# Residue from a spin-dried isopropanol film

## Problem

A horizontal wafer carries a uniform isopropanol film that contains a dissolved, nonvolatile organic impurity. The wafer spins at constant speed about its vertical axis until the film has dried. The film is represented by a model liquid with the following data.

| Quantity | Symbol | Value |
|---|---|---|
| Spin speed, given | $N$ | 1000 rpm |
| Initial film thickness, given | $h_0$ | 100 µm |
| Initial impurity concentration, given | $c_0$ | 1 g/m³ |
| Kinematic viscosity, assumed | $\nu$ | 3 mm²/s |
| Evaporative thinning rate, assumed | $e$ | 0.5 µm/s |
| Mass of one impurity molecule, assumed | $m_i$ | 400 amu |

Premises:

- The liquid is Newtonian, sticks to the wafer and has a stress-free upper surface. In the thin film, viscous force balances centrifugal force; inertia, the Coriolis force, gravity and surface tension are left out.
- The rate $e$ is constant and independent of spin speed. Solvent alone evaporates.
- The impurity is mixed evenly through the film thickness and stays dissolved until the film vanishes. Its effects on volume, viscosity and evaporation are left out.

**(a)** Derive the impurity mass per unit area, $M$, left on the dry wafer.

**(b)** Calculate $M$ and the corresponding number of molecules per unit area.

**(c)** Find the limit of $M$ for a thick initial film and compare it with (b).

**(d)** Which spin speed halves the residue, with all other data unchanged?

## Solution

### (a) Formula for the residue

**Thinning.** Let $z$ be the height above the wafer, $r$ the distance from the axis and $\omega$ the angular speed. The radial velocity $u$ obeys

$$\nu\frac{\partial^2 u}{\partial z^2}=-\omega^2 r,\qquad u(0)=0,\qquad \left.\frac{\partial u}{\partial z}\right|_{z=h}=0 .$$

Two integrations give the velocity, and a third gives the volume flow per unit width:

$$u=\frac{\omega^2 r}{\nu}\left(hz-\frac{z^2}{2}\right),\qquad q=\int_0^h u\,dz=\frac{\omega^2 r h^3}{3\nu}.$$

The outflow per unit area is the divergence of $q$:

$$\frac1r\frac{\partial (rq)}{\partial r}=a h^3,\qquad a=\frac{2\omega^2}{3\nu}.$$

This does not depend on $r$, so an initially uniform film stays uniform. With evaporation,

$$\frac{dh}{dt}=-ah^3-e .$$

**Impurity balance.** The impurity mass per unit area is $m=ch$. Outflow carries it away at concentration $c$, while evaporation removes none:

$$\frac{dm}{dt}=-c\,a h^3=-a h^2 m .$$

Division by the thinning equation eliminates time:

$$\frac{dm}{m}=\frac{a h^2}{a h^3+e}\,dh .$$

Integration from $h_0$, where $m=c_0h_0$, to $h$ gives

$$m(h)=c_0h_0\left(\frac{a h^3+e}{a h_0^3+e}\right)^{1/3}.$$

The film thins at least as fast as $e$, so it vanishes within the time $h_0/e$. Setting $h=0$ yields

$$\boxed{M=\frac{c_0h_0}{(1+K)^{1/3}},\qquad K=\frac{a h_0^3}{e}}$$

### (b) Numerical values

The angular speed is $\omega=2\pi N=$ 104.7 s⁻¹, with $N$ converted to revolutions per second. Then

$$a=\frac{2\omega^2}{3\nu},\qquad [a]=\frac{\mathrm{s^{-2}}}{\mathrm{m^2\,s^{-1}}}=\mathrm{m^{-2}\,s^{-1}},$$

which gives $a=$ 2.44 × 10⁹ m⁻² s⁻¹.

The ratio $K$ has the unit $(\mathrm{m^{-2}\,s^{-1}})(\mathrm{m^3})/(\mathrm{m\,s^{-1}})=1$ and the value 4870.

The film initially holds $c_0h_0=$ 1.00 × 10⁻⁴ g/m² of impurity. Division by $(1+K)^{1/3}=$ 17.0 gives

**$M=$ 5.90 × 10⁻⁶ g/m².**

The number of molecules per unit area is

**$M/m_i=$ 8.88 × 10¹¹ cm⁻².**

The fraction of the impurity that remains is $M/(c_0h_0)=$ 5.90 %. Outflow removes the rest.

### (c) Thick initial film

Dividing numerator and denominator of the boxed formula by $h_0$ gives

$$M=\frac{c_0}{\left(h_0^{-3}+a/e\right)^{1/3}}\;\longrightarrow\; M_\infty=c_0\left(\frac{e}{a}\right)^{1/3}\qquad(h_0\to\infty).$$

The length $h_*=(e/a)^{1/3}$ is the thickness at which outflow and evaporation thin the film equally fast, since $ah_*^3=e$. Here $h_*=$ 5.90 µm. The limiting residue equals the impurity content of a film of thickness $h_*$ at the initial concentration:

**$M_\infty=c_0h_*=$ 5.90 × 10⁻⁶ g/m².**

Because $h_0^{-3}>0$, $M$ lies below $M_\infty$. The relative difference is $(M_\infty-M)/M_\infty=$ 6.8 × 10⁻⁵.

How does the residue change with the initial film thickness? The plot shows $M$ and the initial content $c_0h_0$ against $h_0$, with $N=$ 1000 rpm, $c_0=$ 1 g/m³, $\nu=$ 3 mm²/s and $e=$ 0.5 µm/s held fixed. Well below $h_*$ the residue follows the initial content, and well above $h_*$ it levels off at $M_\infty$, so a thicker film then leaves hardly any more impurity.

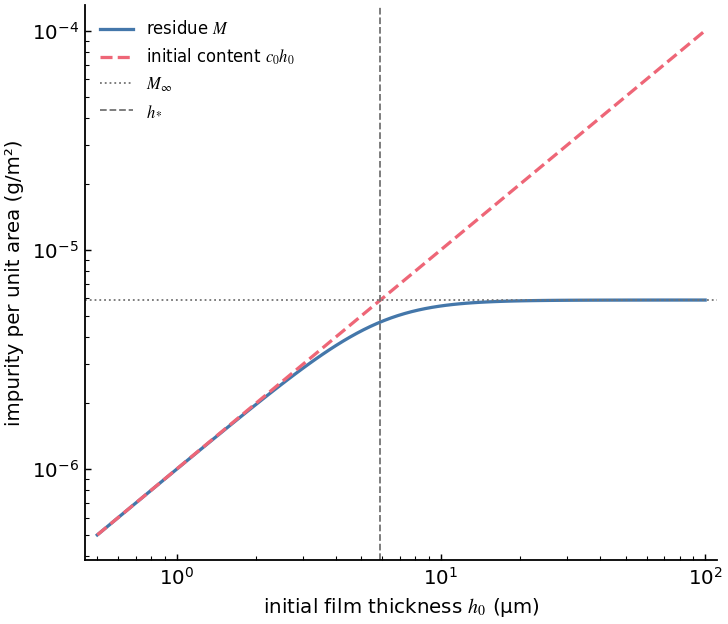

### (d) Speed for half the residue

Let $N'$ be the new speed and $K'$ the new ratio. Halving $M$ at fixed $c_0h_0$ requires

$$(1+K')^{1/3}=2(1+K)^{1/3}\quad\Rightarrow\quad K'=2^3(1+K)-1 .$$

Since $a\propto\omega^2$, $K'=K(N'/N)^2$. Hence

$$N'=N\sqrt{\frac{2^3(1+K)-1}{K}},$$

which gives **$N'=$ 2829 rpm**, or 2.83 times the original speed.